\section*{Fidelity and purifications}

The fidelity measures how closely two quantum states agree. Throughout, the system has finite dimension $d$, and a state is a density matrix: a Hermitian $d\times d$ matrix with non-negative eigenvalues and unit trace. A matrix square root means the positive semidefinite root, and $P\ge Q$ means that $P-Q$ is positive semidefinite. We define the fidelity of states $\rho$ and $\sigma$ with the square included:
\begin{equation}
F(\rho,\sigma)=\left[\mathrm{Tr}\sqrt{\sqrt{\rho}\,\sigma\sqrt{\rho}}\right]^2 .
\label{eq:def}
\end{equation}

Add an auxiliary system, the ancilla, of finite dimension $m\ge d$. A unit vector $|\psi\rangle$ of the joint system is a \emph{purification} of $\rho$ if the partial trace of $|\psi\rangle\langle\psi|$ over the ancilla is $\rho$. Equivalently, $\langle\psi|X\otimes 1|\psi\rangle=\mathrm{Tr}(\rho X)$ for every system matrix $X$. If $\rho$ has eigenvalues $p_j$ and eigenvectors $|j\rangle$, then $\sum_j\sqrt{p_j}\,|j\rangle|j\rangle$, built with orthonormal ancilla vectors, is one purification.

A \emph{channel} describes a gate or a noise process through finitely many $d\times d$ Kraus matrices $K_l$:
\begin{equation}
\Lambda(\rho)=\sum_l K_l\rho K_l^\dagger ,\qquad \sum_l K_l^\dagger K_l=1 .
\label{eq:channel}
\end{equation}

For a qubit, $d=2$, write $\rho=(1+\mathbf r\cdot\boldsymbol\tau)/2$ and $\sigma=(1+\mathbf s\cdot\boldsymbol\tau)/2$. Here $\boldsymbol\tau$ collects the Pauli matrices, and the real Bloch vectors have lengths $r,s\le1$. The Pauli matrices are traceless with $\mathrm{Tr}(\tau_i\tau_j)=2\delta_{ij}$, and $\rho$ has eigenvalues $(1\pm r)/2$, so
\begin{equation}
\mathrm{Tr}(\rho\sigma)=\frac{1+\mathbf r\cdot\mathbf s}{2},\qquad
\det\rho=\frac{1-r^2}{4},\qquad \det\sigma=\frac{1-s^2}{4}.
\label{eq:pauli}
\end{equation}

We prove three results twice. The first is Uhlmann's theorem,
\begin{equation}
F(\rho,\sigma)=\max_{\psi,\phi}|\langle\psi|\phi\rangle|^2 ,
\label{eq:uhlmann}
\end{equation}
where $|\psi\rangle$ purifies $\rho$ and $|\phi\rangle$ purifies $\sigma$. The second is symmetry and monotonicity,
\begin{equation}
F(\rho,\sigma)=F(\sigma,\rho),\qquad
F\big(\Lambda(\rho),\Lambda(\sigma)\big)\ge F(\rho,\sigma).
\label{eq:props}
\end{equation}
The third is the closed form for qubits,
\begin{equation}
F=\mathrm{Tr}(\rho\sigma)+2\sqrt{\det\rho\,\det\sigma}
=\frac{1+\mathbf r\cdot\mathbf s+\sqrt{(1-r^2)(1-s^2)}}{2}.
\label{eq:qubit}
\end{equation}

\section*{First derivation: singular values}

\subsection*{The maximum overlap}

This route lists all purifications and selects the best pair. Arrange the amplitudes of $|\psi\rangle=\sum_{jk}A_{jk}|j\rangle|k\rangle$ as a $d\times m$ matrix $A$, and those of $|\phi\rangle$ as $B$. Summing over the indices gives
\begin{equation}
AA^\dagger=\rho,\qquad BB^\dagger=\sigma,\qquad
\langle\psi|\phi\rangle=\mathrm{Tr}(A^\dagger B).
\end{equation}
The singular value decomposition reads $A=PDQ$, with $P$ unitary, $D$ diagonal and non-negative, and $Q$ a $d\times m$ matrix with $QQ^\dagger=1$. Then $\sqrt\rho=PDP^\dagger$, so $A=\sqrt\rho\,U$ with $U=PQ$ and $UU^\dagger=1$. Conversely, every such $U$ gives a purification. Likewise $B=\sqrt\sigma\,V$ with $VV^\dagger=1$.

Now decompose the product of the two roots,
\begin{equation}
M=\sqrt\rho\sqrt\sigma=\sum_{j=1}^d\lambda_j|\alpha_j\rangle\langle\beta_j| ,
\end{equation}
with singular values $\lambda_j\ge0$ and orthonormal bases $|\alpha_j\rangle$ and $|\beta_j\rangle$. The matrix $MM^\dagger=\sqrt\rho\,\sigma\sqrt\rho$ has eigenvalues $\lambda_j^2$, so Eq.~\eqref{eq:def} says that $\sqrt F=\sum_j\lambda_j$. By cyclicity of the trace,
\begin{equation}
\langle\psi|\phi\rangle=\mathrm{Tr}(MVU^\dagger)
=\sum_j\lambda_j\langle\beta_j|VU^\dagger|\alpha_j\rangle .
\label{eq:overlap}
\end{equation}
Both $U^\dagger|\alpha_j\rangle$ and $V^\dagger|\beta_j\rangle$ are unit vectors, so each factor multiplying $\lambda_j$ has modulus at most one. Hence $|\langle\psi|\phi\rangle|\le\sqrt F$. Choosing $V=WU$ with the unitary matrix $W=\sum_j|\beta_j\rangle\langle\alpha_j|$ makes every factor equal to one. This proves Eq.~\eqref{eq:uhlmann}. Since $U$ was arbitrary, one purification may be held fixed.

\subsection*{Symmetry and monotonicity}

The right side of Eq.~\eqref{eq:uhlmann} is unchanged when the states are exchanged, which proves symmetry. For monotonicity, take an optimal pair and enlarge the ancilla by a register with orthonormal states $|l\rangle$:
\begin{equation}
|\psi'\rangle=\sum_l(K_l\otimes1)|\psi\rangle|l\rangle ,\qquad
|\phi'\rangle=\sum_l(K_l\otimes1)|\phi\rangle|l\rangle .
\end{equation}
These vectors purify $\Lambda(\rho)$ and $\Lambda(\sigma)$, and Eq.~\eqref{eq:channel} gives $\langle\psi'|\phi'\rangle=\langle\psi|\phi\rangle$. They are one candidate pair for the output states, so the maximum for those states is at least $F(\rho,\sigma)$.

\subsection*{The qubit formula}

For $d=2$ there are two singular values, and
\begin{equation}
F=\lambda_1^2+\lambda_2^2+2\lambda_1\lambda_2
=\mathrm{Tr}(MM^\dagger)+2|\det M| .
\end{equation}
Here $\mathrm{Tr}(MM^\dagger)=\mathrm{Tr}(\rho\sigma)$ and $|\det M|=\sqrt{\det\rho\,\det\sigma}$. Inserting Eq.~\eqref{eq:pauli} completes Eq.~\eqref{eq:qubit}.

\section*{Second derivation: the lowest upper bound}

\subsection*{The maximum overlap}

This route builds a family of upper bounds and finds one that is reached. For any positive definite system matrix $X$, the overlap $\langle\psi|\phi\rangle$ equals the inner product of $(X^{1/2}\otimes1)|\psi\rangle$ and $(X^{-1/2}\otimes1)|\phi\rangle$. The Cauchy--Schwarz inequality gives
\begin{equation}
|\langle\psi|\phi\rangle|^2\le G(X)\equiv\mathrm{Tr}(\rho X)\,\mathrm{Tr}(\sigma X^{-1})
\label{eq:bound}
\end{equation}
for every pair of purifications. Equality holds if $|\phi\rangle=(X\otimes1)|\psi\rangle$, and this vector purifies $\sigma$ if $X\rho X=\sigma$.

First let $\rho$ and $\sigma$ be invertible. Multiplying the condition by $\sqrt\rho$ on both sides turns it into $(\sqrt\rho\,X\sqrt\rho)^2=\sqrt\rho\,\sigma\sqrt\rho$, whose positive definite solution is
\begin{equation}
X_*=\rho^{-1/2}\sqrt{\sqrt\rho\,\sigma\sqrt\rho}\;\rho^{-1/2}.
\end{equation}
Cyclicity of the trace and $\sigma X_*^{-1}=X_*\rho$ give
\begin{equation}
\mathrm{Tr}(\rho X_*)=\mathrm{Tr}(\sigma X_*^{-1})=\sqrt F .
\label{eq:equal}
\end{equation}
Thus $G(X_*)=F$ bounds every squared overlap, and $|\phi\rangle=(X_*\otimes1)|\psi\rangle$ reaches it:
\begin{equation}
\max_{\psi,\phi}|\langle\psi|\phi\rangle|^2=F=\inf_X G(X).
\label{eq:dual}
\end{equation}

If a state has a zero eigenvalue, use the invertible state $\rho_\epsilon=(1-\epsilon)\rho+(\epsilon/d)\,1$ with $0<\epsilon<1$, and define $\sigma_\epsilon$ likewise. Let $X_\epsilon$ be their optimal matrix. Since $\rho_\epsilon\ge(1-\epsilon)\rho$ and $\sigma_\epsilon\ge(1-\epsilon)\sigma$,
\begin{equation}
G(X_\epsilon)\le\frac{F(\rho_\epsilon,\sigma_\epsilon)}{(1-\epsilon)^2}.
\end{equation}
The matrix square root is continuous, so $\epsilon\to0$ gives $\inf G\le F$. The optimal purifications of $\rho_\epsilon$ and $\sigma_\epsilon$ lie on a compact unit sphere, so a subsequence of these pairs converges. Its limit purifies $\rho$ and $\sigma$ with squared overlap $F$. Together with Eq.~\eqref{eq:bound}, this proves Eq.~\eqref{eq:dual} for states of any rank.

\subsection*{Symmetry and monotonicity}

Replacing $X$ by $X^{-1}$ exchanges the roles of the states in $G$, which proves symmetry. For monotonicity, define the positive definite matrices $Y=\sum_lK_l^\dagger XK_l$ and $Z=\sum_lK_l^\dagger X^{-1}K_l$. With $C_l=X^{-1/2}K_l-X^{1/2}K_lY^{-1}$, expansion and Eq.~\eqref{eq:channel} give
\begin{equation}
0\le\sum_lC_l^\dagger C_l=Z-2Y^{-1}+Y^{-1}YY^{-1}=Z-Y^{-1}.
\end{equation}
Therefore
\begin{equation}
\mathrm{Tr}[\Lambda(\rho)X]\,\mathrm{Tr}[\Lambda(\sigma)X^{-1}]
=\mathrm{Tr}(\rho Y)\,\mathrm{Tr}(\sigma Z)\ge G(Y)\ge F(\rho,\sigma).
\end{equation}
The infimum of the left side over $X$ is the fidelity of the output states, which proves Eq.~\eqref{eq:props}.

\subsection*{The qubit formula}

Take $r,s<1$. The sum of two positive numbers is at least twice the square root of their product, so Eqs.~\eqref{eq:equal} and \eqref{eq:dual} imply
\begin{equation}
2\sqrt F=\min_X\left[\mathrm{Tr}(\rho X)+\mathrm{Tr}(\sigma X^{-1})\right].
\end{equation}
Every positive definite $2\times2$ matrix has the form $X=t(\cosh u+\sinh u\;\mathbf e\cdot\boldsymbol\tau)$, with $t>0$, $u\ge0$ and a unit vector $\mathbf e$. Its inverse follows by replacing $t$ with $1/t$ and $\mathbf e$ with $-\mathbf e$. The sum to be minimised becomes
\begin{equation}
p\cosh u+\mathbf e\cdot\mathbf q\,\sinh u ,\qquad
p=t+\frac1t,\qquad \mathbf q=t\,\mathbf r-\frac{\mathbf s}{t},
\end{equation}
where $q=|\mathbf q|<p$. The minimum at fixed $t$ has $\mathbf e$ opposite to $\mathbf q$ and $\tanh u=q/p$, and equals $\sqrt{p^2-q^2}$. Expanding $p^2-q^2$ leaves
\begin{equation}
4F=\min_{t>0}\left[2(1+\mathbf r\cdot\mathbf s)+t^2(1-r^2)+\frac{1-s^2}{t^2}\right].
\end{equation}
The last two terms are smallest at $t^4=(1-s^2)/(1-r^2)$, where they add up to $2\sqrt{(1-r^2)(1-s^2)}$. This gives the Bloch form of Eq.~\eqref{eq:qubit}, and Eq.~\eqref{eq:pauli} gives the determinant form. Continuity extends both to $r=1$ or $s=1$.

\section*{What each route assumes}

Both routes assume normalised states in finite dimension and an ancilla with $m\ge d$. For monotonicity, both assume that the same channel, of the form \eqref{eq:channel}, acts on the two states. Neither requires $\rho$ and $\sigma$ to commute.

The first route uses the singular value decomposition and the bound on the inner product of unit vectors. The condition $m\ge d$ enters through $UU^\dagger=1$. No matrix is inverted, so pure states and other singular states need no limit. Its qubit step rests on there being a single cross term, $\lambda_1\lambda_2$, which is a determinant.

The second route uses the Cauchy--Schwarz inequality and the uniqueness of the positive square root. It needs the existence of a purification but no list of them. Its construction of $X_*$ assumes invertible states, and continuity and compactness supply the remaining cases. The infimum then need not be attained: orthogonal pure states have $F=0$, whereas $G(X)>0$ for every positive definite $X$. Its qubit step rests on the Pauli expansion of $X$.

Together the routes bracket the fidelity. For any trial unitary $W$ and any trial positive definite $X$, Eqs.~\eqref{eq:overlap} and \eqref{eq:dual} give
\begin{equation}
|\mathrm{Tr}(\sqrt\rho\sqrt\sigma\,W)|^2\le F\le G(X).
\label{eq:bracket}
\end{equation}

\section*{Example: two thermal states of a quantum-dot spin}

Model an electron in a semiconductor quantum dot as a two-level spin with an assumed isotropic $g$ factor of 2. In a field of magnitude $B_0$ along the unit vector $\mathbf n_i$, its Hamiltonian is $H_i=g\mu_BB_0\,\mathbf n_i\cdot\boldsymbol\tau/2$, where $\mu_B$ is the Bohr magneton. At temperature $T_i$ the thermal state is
\begin{equation}
\frac{e^{-H_i/k_BT_i}}{\mathrm{Tr}\,e^{-H_i/k_BT_i}}
=\frac{1-\tanh a_i\;\mathbf n_i\cdot\boldsymbol\tau}{2},\qquad
a_i=\frac{g\mu_BB_0}{2k_BT_i}.
\end{equation}
Let $\rho$ be the state with $i=1$ and $\sigma$ the state with $i=2$, and let $\theta$ be the angle between the fields. Then $r=\tanh a_1$, $s=\tanh a_2$, and Eq.~\eqref{eq:qubit} becomes
\begin{equation}
F=\frac12\left[1+\tanh a_1\tanh a_2\cos\theta+\frac{1}{\cosh a_1\cosh a_2}\right].
\end{equation}
For $B_0=1$~T, $T_1=0.5$~K, $T_2=1$~K and $\cos\theta=0.5$, the model has $r=0.8725$, $s=0.5861$ and $F=0.8258$.

On the first route, the singular values are 0.7822 and 0.1265, and their sum is $\sqrt F=0.9087$. On the second, the minimum lies at $t=1.29$ and $u=0.515$, where both traces in Eq.~\eqref{eq:equal} equal 0.9087. The trial choice $W=1$ in Eq.~\eqref{eq:bracket} gives the lower bound 0.8076, which is smaller than $F$.

Finally, apply complete dephasing about $\mathbf n_1$, the channel with $K_\pm=(1\pm\mathbf n_1\cdot\boldsymbol\tau)/2$. It leaves $\rho$ unchanged and removes the component of $\mathbf s$ perpendicular to $\mathbf n_1$. The product $\mathbf r\cdot\mathbf s$ stays the same, while $s^2$ becomes $s^2\cos^2\theta$. By Eq.~\eqref{eq:qubit} the fidelity rises from 0.8258 to 0.8614, in agreement with monotonicity.

The plot below shows the fidelity, its value after dephasing and the lower bound from $W=1$ as functions of $\cos\theta$, at fixed $B_0=1$~T, $T_1=0.5$~K and $T_2=1$~K. The fidelity grows as the fields come into line and lies between the other two curves, as monotonicity and Eq.~\eqref{eq:bracket} require. All three meet at $\cos\theta=\pm1$, where the states commute, so that $W=1$ is optimal and the dephasing changes neither state.

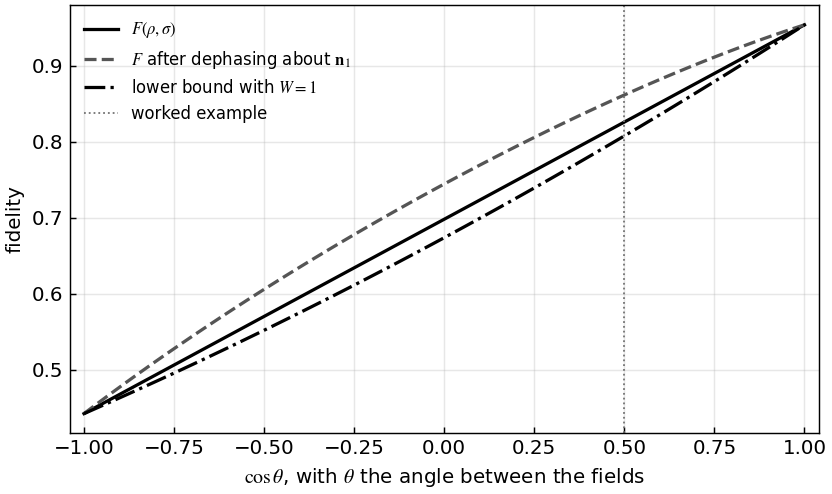

